# Event rate with a refractory time: what the steady slope is doing

**The result.** Let $L(t)=\ln I(t)$, with $I$ the intensity at the pixel. I assume a noiseless front end that follows $L$ without lag, and the same threshold $h$ for rising and falling signals. After each event the differencer is held in reset for $t_r$. On release it stores the current $L$ as its reference, and the next event fires when $L$ has moved by $h$ from there. For a steady slope $g$ the interval, the event rate and the ratio of reconstructed to true change are

$$T_0=t_r+\frac{h}{|g|},\qquad r_0=\frac{1}{T_0},\qquad F_0=\frac{h}{|g|T_0}=\frac{1}{1+|g|t_r/h}.$$

The reconstruction adds $h$ per event, while the true signal moves by $|g|T_0$.

The assumption I want to examine is that $g$ is steady.

## Where it enters

It enters twice. First, the time needed to collect $h$ after release is written as $h/|g|$, with the slope that held at the previous event. Second, the change missed during reset is written as $|g|t_r$. I now let the slope drift and see what each step becomes.

## First correction

I take $g>0$; a falling signal follows by replacing $L$ with $-L$. Count time $s$ from an event, and let $g$ and $g'$ be the slope and its time derivative at that event:

$$L(s)-L(0)=gs+\tfrac12 g's^2+\dots$$

If the slope varies on a time scale $t_s$, the quadratic term is smaller than the linear one by order $T_0/t_s$, and the cubic term by order $(T_0/t_s)^2$. I keep first order in $T_0/t_s$.

Release is at $s=t_r$ and the next event at $s=t_r+\tau$, so

$$h=g\tau+\tfrac12 g'\left(\tau^2+2t_r\tau\right).$$

Putting $\tau=h/g$ into the small term gives

$$T=t_r+\tau\simeq T_0-\frac{hg'}{g^2}\left(t_r+\frac{h}{2g}\right),$$

$$r\simeq r_0\left[1+\frac{hg'}{g^2T_0}\left(t_r+\frac{h}{2g}\right)\right].$$

For the reconstruction, the true change per interval is $h$ plus whatever was missed in reset, $gt_r+\tfrac12g't_r^2$. Hence

$$F\simeq F_0\left[1-\frac{g't_r^2}{2(h+gt_r)}\right].$$

The drift during the active part of the interval alters the rate but drops out of $F$, because that part contributes $h$ to both the true and the reconstructed change.

How much of the rate correction comes from reading the slope at the event? With the mid-interval slope, $g_m\simeq g+\tfrac12g'T_0$, the steady formula leaves

$$T-\left(t_r+\frac{h}{g_m}\right)\simeq-\frac{hg't_r}{2g^2}.$$

This remainder vanishes for $t_r=0$. It arises because the active window is centred $t_r/2$ later than the whole interval.

## The spinning disc

The disc makes 50 turns per second, so one turn takes $P=$ 20 ms. I model a wedge whose intensity rises linearly with angle, seen by a pixel that views a single point of the track. The assumed parameters are a bright-to-dark ratio $\rho=$ 5, $h=$ 0.15 and $t_r=$ 0.5 ms. With $t$ measured from the dark edge,

$$I\propto 1+(\rho-1)\frac tP,\qquad g=\frac1u,\qquad g'=-g^2,\qquad u=t+\frac{P}{\rho-1}.$$

So the linear wedge has a falling logarithmic slope. I look at an event a quarter turn after the dark edge, where $g=$ 100 s⁻¹. The next event comes before the seam.

For this wedge the interval can also be found without expansion. The intensity must grow by $e^h$ after release, which gives

$$T=t_r+(e^h-1)(u+t_r),\qquad F=\frac{h}{h+\ln(1+t_r/u)}.$$

| | Interval (ms) | Rate (s⁻¹) | $F$ |
|---|---:|---:|---:|
| Steady slope | 2.000 | 500.0 | 0.7500 |
| With first correction | 2.188 | 453.1 | 0.7547 |
| Linear wedge, unexpanded | 2.199 | 454.7 | 0.7546 |

The first correction lowers the rate by 9.38 % and raises $F$ by 0.625 %. With the mid-interval slope, the remaining interval correction is 0.0375 ms, or 1.88 % of $T_0$.

With $g'=-g^2$, the fractional drop in rate is

$$\frac{h\,t_r+\tfrac12h\,(h/g)}{t_r+h/g}.$$

This is a weighted mean of $h$ and $h/2$, with weights $t_r$ and $h/g$. Spinning the disc faster raises $g$ at a given angle and moves the drop from near $h/2$ towards $h$. Slowing the disc therefore does not remove this correction: as $g\to0$ it tends to $h/2$, since each event still needs the same fractional change of intensity.

How far does the rate fall below the steady-slope value as the disc speed changes? The fractional drop is plotted for the event a quarter turn after the dark edge, from the first correction and from the unexpanded interval, with $\rho=$ 5, $h=$ 0.15 and $t_r=$ 0.5 ms held fixed. Both curves level off at a nonzero drop for a slow disc and climb as it spins faster, with the first correction slightly overstating the drop throughout.

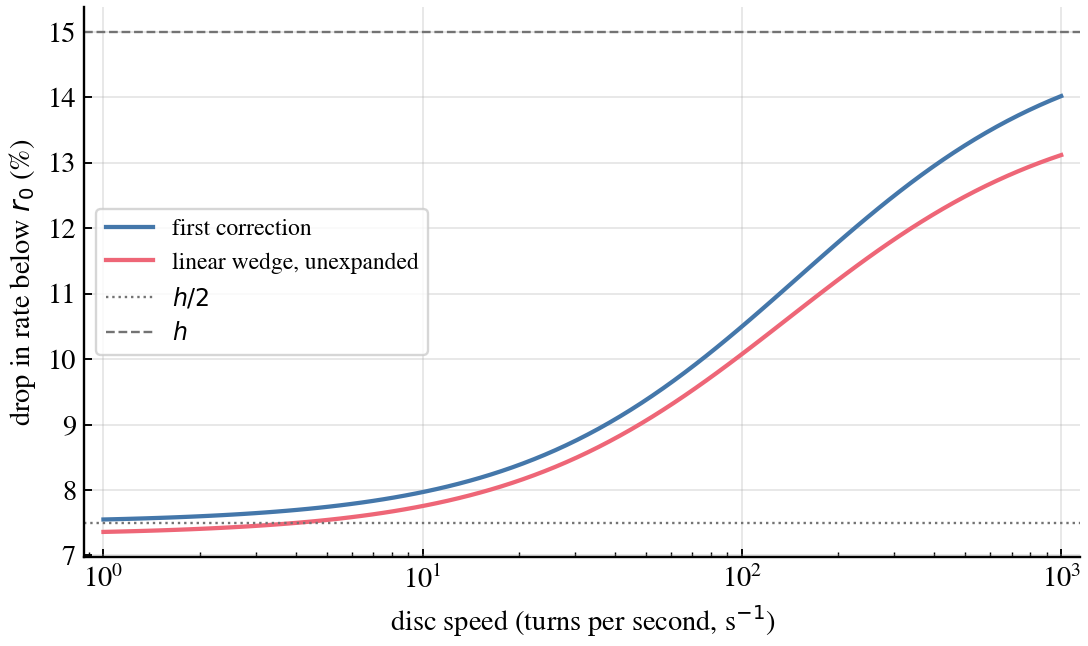

